Radial limit and the Schwartz partial-wave law: working notes

1. Conventions and the statement to be derived

I take two nonrelativistic electrons in their singlet S ground state, bound to a fixed point nucleus of charge Z. In hartree atomic units,

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.   (1)

The spatial wave function depends on r₁, r₂ and the angle θ between the position vectors, so I expand it in Legendre polynomials:

ψ = Σₗ fₗ(r₁, r₂) Pₗ(cos θ).   (2)

Each fₗ is symmetric in its arguments. By the addition theorem, term l puts both electrons in angular momentum l, coupled to zero. I call E(L) the infimum of ⟨H⟩ over normalised functions with l ≤ L and unrestricted radial factors. The radial limit is E(0). Throughout I write

ν = l + ½,   X = L + 1,   r₋ = min(r₁, r₂),   r₊ = max(r₁, r₂).

For the expansion in 1/Z I measure lengths in units of 1/Z. Then H = Z²(H₀ + V/Z), where H₀ is the sum of two hydrogen Hamiltonians and V = 1/r₁₂. The energy is Z²E₀ + ZE₁ + E₂ + …, with E₀ = −1, ψ₀ = exp(−r₁ − r₂)/π and E₁ = ⟨ψ₀|V|ψ₀⟩ = 5/8. The coefficient E₂ is an energy in hartree that does not depend on Z. It follows from

(H₀ − E₀)ψ₁ = −(V − E₁)ψ₀,   E₂ = ⟨ψ₀|V − E₁|ψ₁⟩.   (3)

H₀ does not mix different l, and ψ₀ has l = 0. Equation (3) therefore splits into one equation for each l, and E₂ = Σₗ εₗ. Truncating (2) at L keeps the increments with l ≤ L and leaves the second-order energy too high by δ(L) = −Σ εₗ, summed over l > L.

I want the variational problem that fixes E(0), and the laws

εₗ ≃ −(45/256) ν⁻⁴,   δ(L) ≃ (15/256) X⁻³,   (4)

where ≃ means that the ratio of the two sides tends to 1 as l or L grows.

2. Route A: variational bounds in position space

The radial limit

The generating function of the Legendre polynomials gives

1/r₁₂ = Σₗ Vₗ Pₗ(cos θ),   Vₗ = r₋^l / r₊^(l+1).   (5)

For a trial function f that does not depend on θ, orthogonality removes every term of (5) except V₀ = 1/r₊. I return to the unscaled Hamiltonian (1), integrate the kinetic energy by parts, and use the symmetry of f to restrict the integrals to 0 < r₋ < r₊:

E(0) = inf { ∫ [½(∂f/∂r₋)² + ½(∂f/∂r₊)² − (Z/r₋ + (Z − 1)/r₊) f²] dτ / ∫ f² dτ },   (6)

with dτ = r₋² r₊² dr₋ dr₊. The inner electron sees the charge Z and the outer one Z − 1. The component f₀ of the full ground state is one admissible f, so its energy expectation is at least E(0).

The functional contains no second derivatives, so trial functions with a kink at r₁ = r₂ are admissible. I choose the Ritz basis

r₋^m (r₊ − r₋)^m′ exp[−Z r₋ − (Z − ½) r₊],   m, m′ = 0, 1, 2, …

In the variables s = r₋ and t = r₊ − r₋, both running from 0 to ∞, I have ∂/∂r₋ = ∂/∂s − ∂/∂t, ∂/∂r₊ = ∂/∂t and dτ = s²(s + t)² ds dt. Every matrix element is then a sum of products of integrals of the form ∫₀^∞ s^j e^(−cs) ds = j!/c^(j+1). The lowest root of the generalised eigenvalue problem is an upper bound to E(0).

With m ≤ 4 and m′ ≤ 7 I obtain

H⁻ (Z = 1):   -0.5145 hartree,
Li⁺ (Z = 3):   -7.2525 hartree.

The smaller basis m ≤ 3, m′ ≤ 5 gives energies that are higher by 4.8 × 10⁻⁵ and 3.5 × 10⁻⁵ hartree respectively. The H⁻ value lies below −½, the energy of a hydrogen atom and a free electron at rest, so the l = 0 term suffices to bind the ion.

The cusp function and its partial waves

From here on I use the scaled units of (3). The gradient of ψ₀ with respect to either electron is −ψ₀ times the radial unit vector of that electron, and (H₀ − E₀)ψ₀ = 0. For a function u(r₁, r₂, θ) the product rule therefore gives

(H₀ − E₀)(uψ₀) = ψ₀ [−½(∇₁² + ∇₂²)u + (∂/∂r₁ + ∂/∂r₂)u].

Since ∇₁²r₁₂ = ∇₂²r₁₂ = 2/r₁₂, the choice u = r₁₂/2 reproduces the singular source in (3):

(H₀ − E₀)(uψ₀) = (W − V)ψ₀,   W = (r₁ + r₂)(1 − cos θ)/(2r₁₂).   (7)

This fixes the cusp coefficient ½. The leftover W lies between 0 and 1, because r₁₂ ≥ (r₁ + r₂) sin(θ/2).

To expand u, I write r₁₂ = (r₁² + r₂² − 2r₁r₂ cos θ)/r₁₂, insert (5), and use (2l + 1) cos θ Pₗ = (l + 1)Pₗ₊₁ + l Pₗ₋₁. The coefficient of Pₗ in r₁₂ is

(r₊² + r₋²)Vₗ − 2r₊r₋ [l Vₗ₋₁/(2l − 1) + (l + 1)Vₗ₊₁/(2l + 3)].

Collecting equal powers and halving gives

uₗ = ½ [ r₋^(l+2)/((2l + 3) r₊^(l+1)) − r₋^l/((2l − 1) r₊^(l−1)) ].   (8)

Now I set r₊ = ρ e^(x/2) and r₋ = ρ e^(−x/2), with x ≥ 0. In these variables

∂/∂r₁ + ∂/∂r₂ = cosh(x/2) ∂/∂ρ − (2/ρ) sinh(x/2) ∂/∂x.

I define

q = ν sinh x + cosh x,   p = q + 4(ν² − 1) sinh²(x/2).

Then d(q e^(−νx))/dx = −(ν² − 1) e^(−νx) sinh x, and the Legendre coefficients of V, u and W are

Vₗ = e^(−νx)/ρ,
uₗ = −ρ q e^(−νx)/[2(ν² − 1)],
Wₗ = −p cosh(x/2) e^(−νx)/[2(ν² − 1)].   (9)

Bounds on each increment

Let l ≥ 1, and let D be H₀ − E₀ restricted to partial wave l. Hydrogen levels of angular momentum l lie at or above −1/[2(l + 1)²], so D is positive and has a bounded inverse.

I also need a lower bound on D that grows with l. Hardy's inequality bounds the radial kinetic energy of one electron below by 1/(8r²). Adding the centrifugal term l(l + 1)/(2r²) gives ν²/(2r²). Each electron thus contributes to D at least

ν²/(2r²) − 1/r + ½ = (ν² − 1)/(2r²) + ½(1/r − 1)².

I drop the last square and use 1/r₁² + 1/r₂² ≥ 2/ρ², which leaves

D ≥ (ν² − 1)/ρ².   (10)

Let |V⟩, |u⟩ and |W⟩ stand for ψ₀Pₗ multiplied by Vₗ, uₗ and Wₗ. For l ≥ 1 the constant E₁ drops out of (3), so εₗ = −⟨V|D⁻¹|V⟩. The l component of (7) reads |V⟩ = |W⟩ − D|u⟩. Substituting this, and then using ⟨u|D|u⟩ = ⟨u|W⟩ − ⟨u|V⟩, I find

εₗ = ⟨u|V⟩ + ⟨u|W⟩ − ⟨W|D⁻¹|W⟩.   (11)

The first two terms add up to ⟨u|D|u⟩ + 2⟨u|V⟩, the Hylleraas functional evaluated at the cusp function. The matrix element in the last term is non-negative. Inversion reverses an inequality between positive operators, so (10) bounds that element from above. With

Aₗ = ⟨u|V⟩,   Bₗ = ⟨u|W⟩,   Cₗ = ⟨W|ρ²|W⟩/(ν² − 1),

the increment is enclosed:

Aₗ + Bₗ − Cₗ ≤ εₗ ≤ Aₗ + Bₗ.   (12)

The three integrals

The integral of Pₗ² over the directions of both electrons is 8π²/ν. The radial element is dr₁ dr₂ = ρ dρ dx, the regions r₁ > r₂ and r₂ > r₁ contribute equally, and ψ₀² = exp[−4ρ cosh(x/2)]/π². Doing the ρ integral for a function ρ^j χ(x), I get

∫ ψ₀² Pₗ² ρ^j χ d³r₁ d³r₂ = (16/ν) [(5 + j)!/4^(6+j)] ∫₀^∞ χ sech^(6+j)(x/2) dx.

The quantities Aₗ, Bₗ and Cₗ have j = 0, 1 and 2. Inserting (9),

Aₗ = −15/[64ν(ν² − 1)] · ∫₀^∞ q e^(−2νx) sech⁶(x/2) dx,
Bₗ = 45/[256ν(ν² − 1)²] · ∫₀^∞ q p e^(−2νx) sech⁶(x/2) dx,
Cₗ = 315/[4⁵ν(ν² − 1)³] · ∫₀^∞ p² e^(−2νx) sech⁶(x/2) dx.   (13)

For large ν I put x = y/ν. At fixed y the functions q, p and sech⁶(x/2) are even in 1/ν, and

q sech⁶(x/2) = 1 + y + ν⁻² [y²/2 + y³/6 − (3/4)y²(1 + y)] + O(ν⁻⁴),
p = 1 + y + y² + O(ν⁻²).

Watson's lemma allows me to integrate term by term, with ∫₀^∞ y^j e^(−2y) dy = j!/2^(j+1). Against the weight e^(−2y), the factor 1 + y gives 3/4 and the square bracket gives −9/32. The product (1 + y)(1 + y + y²) gives 15/8, and (1 + y + y²)² gives 13/4. Including dx = dy/ν and the expansion of 1/(ν² − 1), I have

Aₗ = −(45/256) ν⁻⁴ [1 + (5/8)ν⁻²] + O(ν⁻⁸),
Bₗ = (45/256)(15/8) ν⁻⁶ + O(ν⁻⁸),
Cₗ = (315/4⁵)(13/4) ν⁻⁸ + O(ν⁻¹⁰).

The width of the interval (12) is of order ν⁻⁸, so the bounds determine the first two terms of the increment:

εₗ = −(45/256) ν⁻⁴ [1 − (5/4)ν⁻²] + O(ν⁻⁸).   (14)

At finite l I evaluate (13) by quadrature and divide (12) by −(45/256)ν⁻⁴. The ratio of εₗ to this leading term lies in the following intervals:

l = 2:   from 0.7609 to 0.9393
l = 3:   from 0.8906 to 0.9314
l = 5:   from 0.9578 to 0.9641
l = 10:   from 0.98860 to 0.98907
l = 20:   from 0.99702 to 0.99705

The truncation error

I sum (14) by telescoping, using

(ν − ½)⁻³ − (ν + ½)⁻³ = 3ν⁻⁴ + (5/2)ν⁻⁶ + O(ν⁻⁸),
(ν − ½)⁻⁵ − (ν + ½)⁻⁵ = 5ν⁻⁶ + O(ν⁻⁸).

The first line minus 5/4 of the second is 3ν⁻⁴[1 − (5/4)ν⁻²] + O(ν⁻⁸), which has the form of (14). The first omitted wave, l = L + 1, has ν − ½ = X. Therefore

δ(L) = (15/256) X⁻³ [1 − (5/4)X⁻²] + O(X⁻⁷).   (15)

In the variable X = L + 1 the error has no fourth-power term.

3. Route B: a semiclassical sum over states in momentum space

The radial problem by direct averaging

In this route I use neither the series (5) nor the cusp function. For a trial function of r₁ and r₂ alone, the repulsion enters through its average over θ. At fixed radii r₁₂ dr₁₂ = −r₁r₂ d(cos θ), and r₁₂ runs from r₊ − r₋ to r₊ + r₋. Hence

½ ∫ d(cos θ)/r₁₂ = [1/(2r₁r₂)] ∫ dr₁₂ = 2r₋/(2r₁r₂) = 1/r₊.

Such a function has no angular kinetic energy. I recover the functional (6), and with it the same radial limit.

High excitations as plane waves

For the increments I start from the spectral form of second-order perturbation theory,

E₂ = −Σⱼ |⟨j|V|ψ₀⟩|²/(Eⱼ − E₀),   (16)

where j runs over the excited states of H₀, continuum included, and Eⱼ is the energy of state j. The states in which the electrons have angular momentum above L contribute −δ(L).

I introduce the vectors 𝐑 = (𝐫₁ + 𝐫₂)/2 and 𝐫 = 𝐫₁ − 𝐫₂, a transformation with unit Jacobian. If 𝐊 and 𝐤 are the conjugate momenta, the kinetic energy is K²/4 + k². At a fixed distance from the nucleus a large angular momentum requires a large momentum, whereas the nuclear attraction and E₀ do not grow with l. This leads me to the first two premises.

Premise 1. The intermediate states of high angular momentum are locally plane waves exp(i𝐤·𝐫) in the relative motion, with excitation energy k². I leave the nuclear potential, E₀ and the centre-of-mass momentum out of the denominator and out of the angular momenta.

Premise 2. At large k the matrix element is governed by the singularity of V at 𝐫 = 0, so I replace ψ₀ in it by its value ψ₀(𝐑, 𝐑) at coincidence.

The Fourier transform of the Coulomb potential then gives

∫ exp(−i𝐤·𝐫) (1/r) ψ₀ d³r → (4π/k²) ψ₀(𝐑, 𝐑).

The denominator no longer depends on the centre-of-mass state, so completeness turns the sum over those states into an integral over 𝐑. I write n(𝐑) = |ψ₀(𝐑, 𝐑)|² for the coincidence density. With the measure d³k/(2π)³, the squared matrix element (4π/k²)² and the denominator k², equation (16) gives

δ = (2/π) ∫ d³R n(𝐑) ∫ d³k/k⁶,   (17)

where the inner integral covers the momenta that the basis omits at the point 𝐑.

Which momenta are omitted

At coincidence the electrons sit at 𝐑 with momenta 𝐤 and −𝐤. Both have an angular momentum of magnitude R k⊥, where k⊥ is the component of 𝐤 perpendicular to 𝐑. The radial basis is complete, so the parallel component k∥ is unrestricted.

Premise 3. Truncation at L acts as a sharp cut in the classical angular momentum R k⊥, placed so that the phase-space volume counts the retained states.

A sphere of radius R has area 4πR². A cut at R k⊥ = Λ retains a disc of area πΛ²/R² in transverse momentum. The number of angular states is the product of these areas divided by (2π)², which is Λ². The number of spherical harmonics with l ≤ L is Σ(2l + 1) = (L + 1)². Thus Λ = X, and the omitted region is k⊥ > X/R.

The integrals

In cylindrical coordinates d³k = 2π k⊥ dk⊥ dk∥. The substitution k∥ = k⊥ tan α gives

∫ dk∥/(k⊥² + k∥²)³ = k⊥⁻⁵ ∫ cos⁴α dα = 3π/(8k⊥⁵),

with k∥ over the whole real line and α from −π/2 to π/2. The transverse integral, from X/R to ∞, is then

(2/π) · 2π · (3π/8) ∫ k⊥⁻⁴ dk⊥ = (π/2)(R/X)³.

Equation (17) becomes

δ(L) ≃ κ X⁻³,   κ = (π/2) ∫ R³ n(𝐑) d³R.   (18)

For the hydrogenic reference n = exp(−4R)/π², so

∫ R³ n d³R = (4/π) ∫₀^∞ R⁵ e^(−4R) dR = (4/π) · 5!/4⁶ = 15/(128π),

and κ = 15/256. By Premise 3, partial wave l occupies the band l < R k⊥ < l + 1. Its contribution is the difference of two such tails:

εₗ ≃ −(15/256) [l⁻³ − (l + 1)⁻³] ≃ −(45/256) ν⁻⁴.   (19)

Equations (18) and (19) are the two laws (4).

The angular momentum l, treated as continuous, runs along the horizontal axis of the figure, which shows the ratio of εₗ to its leading term −(45/256)ν⁻⁴ for the hydrogenic reference. The two bounds (12) of Route A close rapidly on the two-term form (14) and approach 1 from below. The difference of tails in (19) approaches 1 from above, so the routes share the leading term but not the first correction.

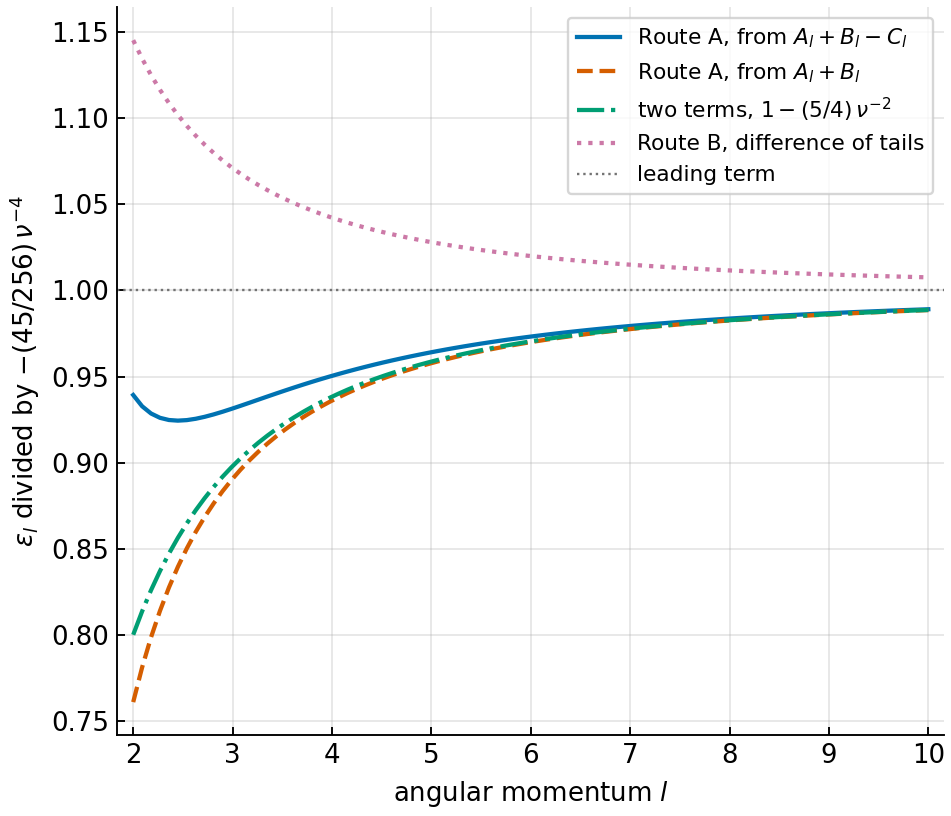

The cusp as a consequence

Under the same premises the first-order amplitude at momentum 𝐤 is minus the matrix element divided by k², that is −4πψ₀(𝐑, 𝐑)/k⁴. I transform back to position space, subtract the value at r = 0, and average exp(i𝐤·𝐫) over the directions of 𝐤. The factor multiplying ψ₀(𝐑, 𝐑) is

(2/π) ∫₀^∞ [1 − sin(kr)/(kr)] dk/k² = (2/π)(πr/4) = r/2.

Any bounded range of k contributes at order r² for small r, so the linear term comes from the large momenta. The cusp r₁₂/2, which was the input of Route A, is here an output.

4. Extrapolating the correlation energy of H₂

The derivation of (18) did not use the hydrogenic form of ψ₀. A dilation of a normalised ψ₀ by a factor λ multiplies n by λ⁻⁶ and R³ d³R by λ⁶, so κ is the same in scaled and unscaled units.

For H₂ with fixed nuclei I take a reference ψ₀ = φ(𝐫₁)φ(𝐫₂), where φ is the real, normalised lowest orbital of a local one-electron potential. By correlation energy I mean the double-excitation part of the second-order energy. One-electron terms in the perturbation do not connect ψ₀ to doubly excited states, so the matrix elements are again those of 1/r₁₂. For a radially complete basis with l ≤ L about the bond midpoint, equation (18), with n = φ⁴ and R measured from that midpoint, gives the part of the truncation error that comes from the electron–electron cusp.

To get a number I use a model orbital, a Gaussian stretched along the bond by an assumed factor γ = 1.2:

φ² = exp[−R²(1 − βμ²)/(2σ²)] / [(2π)^(3/2) γσ³],   β = 1 − 1/γ².

Here μ is the cosine of the angle between 𝐑 and the bond, and σ is the transverse width. With ∫₀^∞ R⁵ exp(−cR²) dR = 1/c³ the width cancels, leaving

κ = [1/(4πγ²)] ∫₀¹ dμ/(1 − βμ²)³ = 0.0818 hartree.   (20)

For this model the leading term of that part of the error is 3.03 millihartree at L = 2, 1.28 millihartree at L = 3 and 0.655 millihartree at L = 4.

For functions centred on the two nuclei I replace Premise 3 by a scaling premise: at each 𝐑 the retained momenta fill a fixed region dilated by the factor X, and (17) is finite. The substitution 𝐤 = X𝐤′ takes a factor X⁻³ out of d³k/k⁶. The power is therefore unchanged, and κ depends on the shape of the region.

In either case the electron–electron cusp contributes a leading error κX⁻³. Keeping this contribution alone, I take the correlation energy in the basis labelled X to be Ec(X) = Ec(∞) + κX⁻³. Writing this for X and for Y = X − 1 and eliminating κ gives the extrapolation

Ec(∞) ≈ [X³Ec(X) − Y³Ec(Y)]/(X³ − Y³).   (21)

For L = 2 and L = 3, which are Y = 3 and X = 4, it adds 0.730 times the last increment to Ec(4).

For the atomic second-order energy I can derive the error that this extrapolation leaves. Inserting (15) in place of the pure power law, the X⁻³ term cancels and the residual is

−(15/256)(5/4)(X⁻² − Y⁻²)/(X³ − Y³) + O(X⁻⁶) = (25/512) X⁻⁵ + O(X⁻⁶).

5. What each route assumes

Both routes use the nonrelativistic Coulomb Hamiltonian with fixed nuclei, a singlet state, and a complete radial basis in every retained partial wave. Both obtain (4) for the coefficient E₂ of the 1/Z expansion. The radial functional (6) holds at finite Z without perturbation theory, and the Ritz values for H⁻ and Li⁺ are upper bounds to its infimum.

Route A uses the hydrogenic reference: its logarithmic derivative enters (7), its potential and energy levels enter the lower bounds on D, and its density is the weight in (13). It needs l ≥ 1, so that D is invertible and ν² − 1 is positive. Its tools are the Legendre series, Hardy's inequality, the reversal of operator order under inversion, and Watson's lemma. It assumes nothing about how closely r₁₂ψ₀/2 resembles ψ₁, because (11) is an identity and Cₗ bounds the remainder. It delivers an interval for each εₗ with l ≥ 1, the ν⁻⁶ term, and the order of what is left.

Route B assumes free relative motion in the intermediate states, a reference function frozen at coincidence, and a sharp classical cut in angular momentum. It also needs ∫R³n d³R to be finite and non-zero. It supplies no bound on the error of these premises. For the atom, agreement with (14) confirms its leading term. Expanding the difference in (19) one order further gives the factor 1 + (5/6)ν⁻², whereas (14) has 1 − (5/4)ν⁻², so the premises do not fix the next term. In return, the reference enters through n(𝐑) alone, which carries the X⁻³ law over to the part of the H₂ truncation error that comes from the electron–electron cusp. That extension rests on the premises of Route B, on the scaling premise if the basis is centred on the nuclei, and, for the value in (20), on the assumed Gaussian orbital.